# Vortex resistivity of a superconducting film in a dielectric resonator

## Problem

A model film, standing in for YBa₂Cu₃O₇, loads a dielectric resonator at $f=$ 48 GHz and $T=$ 70 K. A perpendicular field $B=$ 0.5 T creates vortices, each carrying flux $\Phi_0=h/2e$. The parameters below are assumed, so all results belong to the model.

| Assumed parameter | Value |
|---|---|
| Thickness $d$ | 50 nm |
| London depth $\lambda_L$, field independent | 200 nm |
| Drag per vortex length $\eta$ | 3 × 10⁻⁷ N s/m² |
| Pinning stiffness per length $k$ | 6 × 10⁴ N/m² |
| Barrier per vortex $U$ | 30 meV |
| Zero-field quality factor $Q_0$ | 50000 |
| Geometry factor $G$ | 5000 Ω |

Take rigid, massless, independent vortices, linear response, no Hall force and no quasiparticle current. The current density $J\propto e^{i\omega t}$, with $\omega=2\pi f$, is uniform across the thickness, and the film's impedance is $Z=\rho/d$. The factor $G$ is defined by

$$\delta(1/Q)-2i\,\delta f/f=\delta Z/G.$$

Find (a) the static penetration depth without thermal hopping (creep), (b) the vortex resistivity with creep, and (c) the resonator's response in both cases.

## Solution

**(a) Pinned vortices.** Drag and pinning balance the Lorentz force on a vortex displaced by $u$:

$$\eta\dot u+ku=\Phi_0J.$$

Moving vortices induce $E=B\dot u$. Substituting $\dot u=i\omega u$ gives the Gittleman–Rosenblum resistivity

$$\rho_v=\frac EJ=\rho_f\frac{i\omega/\omega_0}{1+i\omega/\omega_0},\qquad \rho_f=\frac{B\Phi_0}{\eta},\quad\omega_0=\frac k\eta.$$

Here $\rho_f=$ 3.45 × 10⁻⁹ Ω m and $\omega_0/2\pi=$ 31.8 GHz.

Adding the London term defines the penetration depth $\lambda$ through $\rho=i\omega\mu_0\lambda_L^2+\rho_v=i\omega\mu_0\lambda^2$. For $\omega\ll\omega_0$,

$$\lambda^2=\lambda_L^2+\lambda_C^2,\qquad\lambda_C^2=\frac{B\Phi_0}{\mu_0k}.$$

The Campbell length is $\lambda_C=$ 117 nm, so $\lambda=$ 232 nm.

**(b) Creep.** Replace the spring by $V(u)=-(U/2)\cos qu$, with $Uq^2/2=kd$. With friction $\gamma=\eta d$ and force $F=\Phi_0Jd$, the periodic probability density $P$ carries the drift-diffusion current $j$:

$$\gamma j=(F-V')P-k_BT\,P'.$$

The mean velocity $v$ gives $\rho_v/\rho_f=\gamma v/F$. In equilibrium $P\propto e^{\nu\cos qu}$, where $\nu=U/2k_BT$.

At zero frequency $j$ is constant and $v=2\pi j/q$. Multiply the current equation by $e^{V/k_BT}$ and integrate over one period. To first order in $F$,

$$\frac{\gamma v}{F}=\frac{1}{\overline{e^{V/k_BT}}\;\overline{e^{-V/k_BT}}}=\frac1{I_0(\nu)^2}\equiv\epsilon,$$

where bars denote period averages and $I_n$ are modified Bessel functions.

At high frequency, to leading order, the distribution shifts rigidly by $F/(i\omega\gamma)$ against the thermally averaged curvature $kd\langle\cos qu\rangle=kd\,I_1/I_0$. Hence

$$\frac{\gamma v}{F}\simeq1-\frac{\omega_0}{i\omega}\frac{I_1}{I_0}.$$

As a further premise, join these limits with a single pole, $1-(1-\epsilon)/(1+ix)$, where $x=\omega/\omega_T$. Matching the $1/\omega$ terms fixes $\omega_T$ and gives the Coffey–Clem form:

$$\rho_v=\rho_f\frac{\epsilon+ix}{1+ix},\qquad\omega_T=\omega_0\frac{I_0I_1}{I_0^2-1}.$$

Here $\nu=$ 2.49, $\epsilon=$ 0.0943, $\omega_T/2\pi=$ 26.8 GHz and $x=$ 1.79.

**(c) Resonator response.** The field adds $\delta Z=\rho_v/d$, so

$$\frac1Q=\frac1{Q_0}+\frac{\operatorname{Re}\rho_v}{Gd},\qquad\delta f=-\frac{f\operatorname{Im}\rho_v}{2Gd}.$$

| Quantity | Without creep | With creep |
|---|---|---|
| $\operatorname{Re}\rho_v$ (Ω m) | 2.39 × 10⁻⁹ | 2.70 × 10⁻⁹ |
| $\operatorname{Im}\rho_v$ (Ω m) | 1.59 × 10⁻⁹ | 1.33 × 10⁻⁹ |
| $Q$ | 3.38 × 10⁴ | 3.25 × 10⁴ |
| $\delta f$ (kHz) | −152 | −128 |

In this film creep raises the loss and reduces the magnitude of the frequency shift.

The vortex resistivity $\rho_v/\rho_f$ is plotted against frequency, real and imaginary parts with and without creep, at $T=$ 70 K and with $\eta$, $k$ and $U$ held fixed. At low frequency creep leaves the real part at $\epsilon=$ 0.0943 instead of zero, while at high frequency both real parts approach the free-flow value $\rho_v/\rho_f=1$. Creep also lowers the peak of the imaginary part and moves it from 31.8 to 26.8 GHz, so the resonator at 48 GHz lies above the peak in both cases.

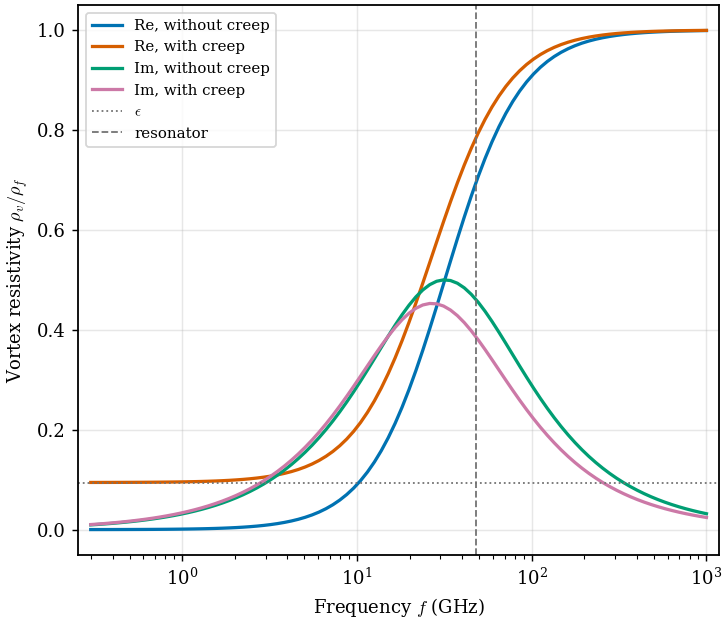

Extracting the stiffness with the creep-free formula, $k=-\omega B\Phi_0\operatorname{Im}(1/\rho_v)$, from the response with creep yields

$$k_{\rm app}=k\,\frac{I_1}{I_0}\,\frac{x^2}{x^2+\epsilon^2}.$$

This equals 4.57 × 10⁴ N/m², which is 24 % below the model's $k$.